# Edge cross-talk in a mask slit: how fast it falls, and what it costs domain decomposition

Domain decomposition builds the near field of a mask from solutions for isolated edges. The part it leaves out is the wave that leaves one edge, reaches the other and is diffracted again. For a slit of width $w$ in a thin perfect conductor at normal incidence, this part falls relative to the single-edge term as $(kw)^{-1/2}$ for E along the slit and as $(kw)^{-3/2}$ for H along it. The derivation below gives the coefficients too.

## 1. Premises and conventions

- The screen lies in $y=0$, has zero thickness and conducts perfectly. Vacuum fills both sides, and $k=2\pi/\lambda$.
- The slit is $0<x<w$, and nothing depends on $z$. All lengths are mask-side lengths.
- The time factor is $e^{-i\omega t}$. The incident wave is $u_{\rm inc}=e^{iky}$, and the field is evaluated in $y>0$.
- Case E has $u=E_z$, with $u=0$ on metal. Case H has $u=H_z$, with $\partial_y u=0$ on metal.
- Fields are outgoing and obey the edge condition: $u$ stays finite at an edge, and its gradient grows at most as (distance)$^{-1/2}$.
- $k$ has a small positive imaginary part, which tends to zero at the end.

The screen currents lie in $y=0$. In case E they flow along $z$ and radiate an $E_z$ even in $y$, so the scattered $\partial_y u$ vanishes in the opening. In case H they flow along $x$ and radiate an $H_z$ odd in $y$, so the scattered $u$ vanishes there. The problem in $y>0$ is therefore:

| | on metal | in the opening |
|---|---|---|
| Case E | $u=0$ | $\partial_y u=ik$ |
| Case H | $\partial_y u=0$ | $u=1$ |

## 2. What the decomposition leaves out

Let $p_1$ be the solution with metal on $x<0$ alone, and $p_2$ the one with metal on $x>w$ alone. The decomposed field is
$$V=p_1+p_2-u_{\rm inc}.$$
The subtraction keeps the clear-field wave from being counted twice. In the slit, $V$ meets the opening condition, since the prescribed value enters as $1+1-1$ times itself. On the left metal $p_1$ meets the metal condition, but $p_2-u_{\rm inc}$ does not. Define, at distance $x$ from an isolated edge on its open side,
$$d_E(x)=p(x,0)-1,\qquad d_H(x)=\tfrac1k\,\partial_y p(x,0)-i .$$
The exact correction $c=u-V$ then satisfies:

- Case E: $\partial_y c=0$ in the slit and $c=-d_E(w+s)$ on the metal at distance $s$ from its edge.
- Case H: $c=0$ in the slit and $\partial_y c=-k\,d_H(w+s)$ on that metal.

The cross-talk is driven by the isolated-edge field at distances of at least $w$.

## 3. The isolated edge

Let $\hat p(\alpha)=\int p(x,0)e^{-i\alpha x}dx$. In $y>0$ each component varies as $e^{i\alpha x+i\gamma y}$, with $\gamma=\sqrt{k-\alpha}\,\sqrt{k+\alpha}$, so the transform of $\partial_y p$ is $i\gamma\hat p$. A function supported on $x>0$ has a transform analytic in a lower half-plane (subscript $-$). One supported on $x<0$ has a transform analytic in an upper half-plane (subscript $+$). The two half-planes overlap in a strip. The factor $\sqrt{k-\alpha}$ is of type $-$ and $\sqrt{k+\alpha}$ of type $+$. The constant $1$ on $x>0$ is read as $e^{-\delta x}$, $\delta\to0^+$. Its transform is $1/(i\alpha)$, with the pole just above the real axis, hence of type $-$.

**Case E.** Here $\hat p=P_-$ and $i\gamma P_-=Q_++k/\alpha$. Division by $\sqrt{k+\alpha}$ and separation of the pole give
$$i\sqrt{k-\alpha}\,P_- -\frac{\sqrt k}{\alpha}=\frac{Q_+}{\sqrt{k+\alpha}}+\frac k\alpha\left[\frac1{\sqrt{k+\alpha}}-\frac1{\sqrt k}\right].$$
The left side is analytic below and the right side above, so together they form an entire function. By the edge condition it tends to zero at infinity, and by Liouville's theorem it is zero.

**Case H.** Here $\hat p=1/(i\alpha)+P_+$ and $i\gamma\hat p=Q_-$. Division by $\sqrt{k-\alpha}$ gives
$$i\sqrt{k+\alpha}\,P_++\frac{\sqrt{k+\alpha}-\sqrt k}{\alpha}=\frac{Q_-}{\sqrt{k-\alpha}}-\frac{\sqrt k}{\alpha}=0$$
by the same argument. The results are
$$\hat p_E=\frac{\sqrt k}{i\alpha\sqrt{k-\alpha}},\qquad \hat p_H=\frac{\sqrt k}{i\alpha\sqrt{k+\alpha}}. \tag{1}$$

**Back to real space.** For $x>0$ the inverse transform is closed in the upper half-plane. The pole at $\alpha=0$ returns the clear-field value, which $d$ subtracts. What remains is the cut $\alpha=k(1+it)$, $t>0$. On its left side $\sqrt{k-\alpha}=e^{-i\pi/4}\sqrt{kt}$, and on its right side the sign is opposite. A transform $F$ that is odd in this root thus contributes
$$-\frac{ik}{\pi}\int_0^\infty F_{\rm left}\,e^{ikx-kxt}\,dt. \tag{2}$$
With $F=\hat p_E$, and with $F=i\gamma\hat p_H/k$, this gives
$$d(x)=\int_0^\infty\rho(t)\,e^{ikx-kxt}dt,\quad
\rho_E=-\frac{e^{i\pi/4}}{\pi\sqrt t\,(1+it)},\quad
\rho_H=-\frac{e^{i\pi/4}\sqrt t}{\pi(1+it)}. \tag{3}$$
At large $kx$ the integral is governed by small $t$. The factor $t^{-1/2}$ yields $(kx)^{-1/2}$, and $t^{1/2}$ yields $(kx)^{-3/2}$. In case H the diffracted $u$ vanishes in the opening, and its slope carries the interaction.

## 4. How an edge answers the other edge's wave

By (3), the data on the left metal are a superposition of terms $e^{-i\beta x}$, $x<0$, with $\beta=k(1+it')$. Each has the transform $i/(\alpha+\beta)$, of type $+$. Let $C(\alpha)$ be the transform of the response with metal on $x<0$ alone.

**Case E.** The datum is the value of $c$, and $\partial_yc=0$ on $x>0$. So $i\gamma\left[i/(\alpha+\beta)+P_-\right]=Q_+$. Division by $\sqrt{k+\alpha}$ and separation of the pole at $\alpha=-\beta$ give
$$i\sqrt{k-\alpha}\,P_- -\frac{\sqrt{k-\alpha}-\sqrt{k+\beta}}{\alpha+\beta}=\frac{Q_+}{\sqrt{k+\alpha}}+\frac{\sqrt{k+\beta}}{\alpha+\beta}=0 .$$

**Case H.** The datum is the value of $\partial_yc$, and $c=0$ on $x>0$. So $i\gamma C=i/(\alpha+\beta)+Q_-$ with $C$ of type $+$. Division by $\sqrt{k-\alpha}$ gives
$$i\sqrt{k+\alpha}\,C-\frac{i}{(\alpha+\beta)\sqrt{k+\beta}}=\frac{i}{\alpha+\beta}\left[\frac1{\sqrt{k-\alpha}}-\frac1{\sqrt{k+\beta}}\right]+\frac{Q_-}{\sqrt{k-\alpha}}=0 .$$

Solving for $C$, with $C_E=Q_+/(i\gamma)$ in case E,
$$C_E=\frac{i\sqrt{k+\beta}}{(\alpha+\beta)\sqrt{k-\alpha}},\qquad
C_H=\frac{1}{(\alpha+\beta)\sqrt{k+\beta}\,\sqrt{k+\alpha}}. \tag{4}$$

## 5. The exact equation for the slit

Write $c=c_L+c_R$, where $c_L$ is a superposition of the responses (4) and $c_R$ is its mirror image about $x=w/2$. Normal incidence makes the mirror image the right choice. Let the data for $c_L$ be $\int_0^\infty a(t)e^{iks-kst}dt$, multiplied by $k$ in case H. On the left metal, $c_L$ has to cancel both $d(w+s)$ and the field arriving from $c_R$. Formula (2), applied to $C_E$ and to $i\gamma C_H$, gives that arriving field. Equating the coefficients of $e^{iks-kst}$ yields
$$a(t)=-e^{ikw-kwt}\left[\rho(t)+\int_0^\infty\kappa(t,t')\,a(t')\,dt'\right], \tag{5}$$
$$\kappa_E=\frac{e^{i\pi/4}\sqrt{2+it'}}{\pi\sqrt t\,[2+i(t+t')]},\qquad
\kappa_H=\frac{e^{-i\pi/4}\sqrt t}{\pi\sqrt{2+it'}\,[2+i(t+t')]} .$$

The first term, $a_1=-e^{ikw-kwt}\rho$, is one crossing of the slit. The integral adds all further crossings. To bound them, use the norm $\|a\|=\int_0^\infty|a|\,dt$. Since $|2+i(t+t')|\ge|2+it'|\ge2$, we have $|\kappa_E|\le1/(\pi\sqrt{2t})$ and $|\kappa_H|\le\sqrt t/(2\sqrt2\,\pi)$. Integration over $t$ with the weight $e^{-kwt}$ shows that each further crossing multiplies the norm by at most
$$q_E=\frac1{\sqrt{2\pi kw}},\qquad q_H=\frac1{4\sqrt{2\pi}\,(kw)^{3/2}} .$$
For $q<1$ the series of crossings converges, and its geometric sum gives
$$\|a-a_1\|\le\frac q{1-q}\,\|a_1\|. \tag{6}$$

## 6. The ratio to the single-edge term

Observe in the direction $x=r\sin\theta$, $y=r\cos\theta$, and set $\sigma=\sin\theta$ with $0<|\sigma|<1$. By stationary phase, a transform $\hat u$ radiates
$$u\simeq k\cos\theta\;\hat u(k\sigma)\,\frac{e^{i(kr-\pi/4)}}{\sqrt{2\pi kr}} .$$
The prefactor is the same for the single-edge term and for the cross-talk leaving that edge. Their ratio $R$ at the left edge is the ratio of (4), integrated with $a$, to (1):
$$R_E=-\sigma\int_0^\infty\frac{a(t)\sqrt{2+it}}{1+\sigma+it}\,dt,\qquad
R_H=i\sigma\int_0^\infty\frac{a(t)\,dt}{(1+\sigma+it)\sqrt{2+it}} . \tag{7}$$
The right edge follows by $\sigma\to-\sigma$.

Insert $a_1$. For $kw\to\infty$ at fixed $\sigma$, Watson's lemma allows every factor that is smooth at $t=0$ to be replaced by its value there, with a relative error of order $1/(kw)$. The remaining integrals are
$$\int_0^\infty\frac{e^{-kwt}}{\sqrt t}\,dt=\sqrt{\frac{\pi}{kw}},\qquad \int_0^\infty\sqrt t\,e^{-kwt}dt=\frac{\sqrt\pi}{2(kw)^{3/2}} .$$
Hence
$$\boxed{R_E\simeq-\sqrt{\frac2\pi}\,\frac{\sigma}{1+\sigma}\,\frac{e^{i(kw+\pi/4)}}{(kw)^{1/2}},\qquad
R_H\simeq\frac{i}{2\sqrt{2\pi}}\,\frac{\sigma}{1+\sigma}\,\frac{e^{i(kw+\pi/4)}}{(kw)^{3/2}}} \tag{8}$$

Further crossings do not alter these leading terms. The moduli of the factors multiplying $a$ in (7) are largest at $t=0$, and $|1+it|\ge1$ in $a_1$. With (6), this bounds the contribution of all further crossings by
$$|R-R^{(1)}|\le\frac{q}{1-q}\,|R^{\rm lead}|, \tag{9}$$
where $R^{(1)}$ is (7) with $a=a_1$ and $R^{\rm lead}$ is (8). Both $q_E$ and $q_H$ vanish as $kw\to\infty$.

Dividing the two results gives $|R_H^{\rm lead}/R_E^{\rm lead}|=1/(4kw)$.

## 7. The same cross-talk seen in the zero order

At $\sigma=0$ each term in (1) has a pole, but the poles cancel in $V$:
$$\hat V_E(0)=w-\frac ik,\qquad \hat V_H(0)=w+\frac ik .$$
The reference amplitude now grows with $w$. Both edges contribute equally to $\hat c(0)$, and (4) at $\alpha=0$ with the leading part of $a_1$ gives
$$\left|\frac{\hat c_E(0)}{w}\right|\simeq\frac{2\sqrt2}{\sqrt\pi\,(kw)^{3/2}},\qquad
\left|\frac{\hat c_H(0)}{w}\right|\simeq\frac{1}{\sqrt{2\pi}\,(kw)^{5/2}} .$$
Each exponent is steeper by one than in (8), because the reference has changed from one edge to the whole opening. An error figure for domain decomposition therefore has to name its reference.

## 8. The opaque strip

Now let metal fill $0<x<w$, with open space outside. In $y>0$ set $q_s=u_{\rm inc}-u$.

- E along the strip: $u=0$ on the metal gives $q_s=1$ there, and $\partial_yu=ik$ outside gives $\partial_yq_s=0$. This is the slit problem of case H.
- H along the strip: $\partial_yu=0$ on the metal gives $\partial_yq_s=ik$ there, and $u=1$ outside gives $q_s=0$. This is the slit problem of case E.

The same map holds for each isolated edge. For $\sigma\neq0$ the edge terms and the cross-talk both change sign, so their ratio is unchanged. The polarisations exchange roles: for the strip, the ratio falls as $(kw)^{-3/2}$ for E along it and as $(kw)^{-1/2}$ for H along it.

## 9. Illustration: a 260 nm slit at 193 nm

The model mask is the thin perfect conductor of section 1. With $w=$ 260 nm and $\lambda=$ 193 nm, $kw=$ 8.46. The direction is $\sigma=$ 0.3, and the ratios refer to the left edge.

| Quantity | E along the slit | H along the slit |
|---|---|---|
| Leading ratio, modulus of (8) | 0.0633 | 0.00187 |
| One crossing, modulus of (7) with $a_1$ | 0.0624 | 0.00174 |
| Bound (9) on all further crossings | 0.0101 | 7.60 × 10⁻⁶ |
| Zero-order cross-talk relative to $w$, leading | 0.0648 | 0.00191 |

The leading ratio is larger for E along the slit by the factor $4kw=$ 33.9.

The slow law for E sets the limit of the decomposition. If the leading ratio may not exceed a tolerance $\varepsilon$, (8) requires
$$w\ge\frac{\lambda}{\pi^2\varepsilon^2}\left(\frac{\sigma}{1+\sigma}\right)^2 .$$
For $\varepsilon=$ 0.01 in the same direction, this width is 10.4 µm. Halving the tolerance quadruples it. At the 260 nm slit, the E ratio exceeds this tolerance while the H ratio stays below it, so for this criterion the edge-to-edge term has to be added for E along the slit.

Watson's lemma, the step from (7) with $a=a_1$ to the leading laws (8), is illustrated by plotting the moduli of both against the slit width $w$, with $\lambda=$ 193 nm and $\sigma=$ 0.3 held fixed. The one-crossing curves merge with the straight lines of (8) as the slit widens, and the ratio for H falls more steeply than that for E. The horizontal line marks $\varepsilon=$ 0.01, which the leading E ratio reaches only at 10.4 µm.

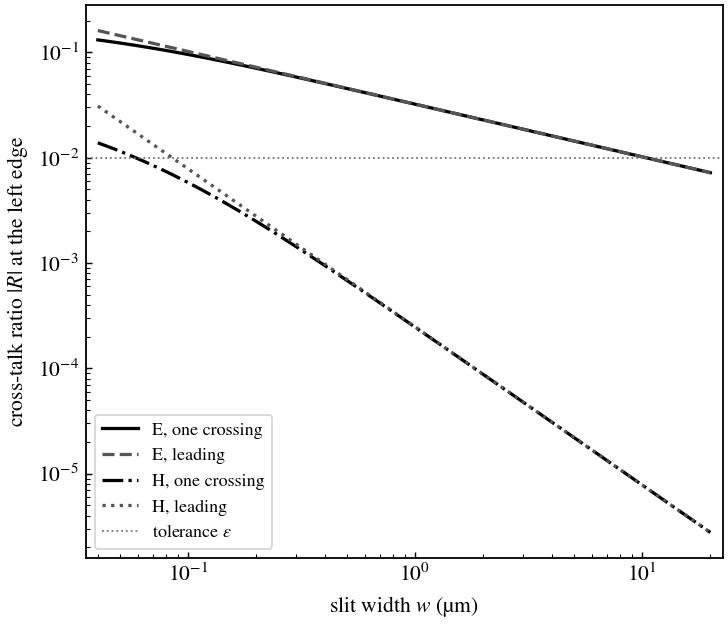

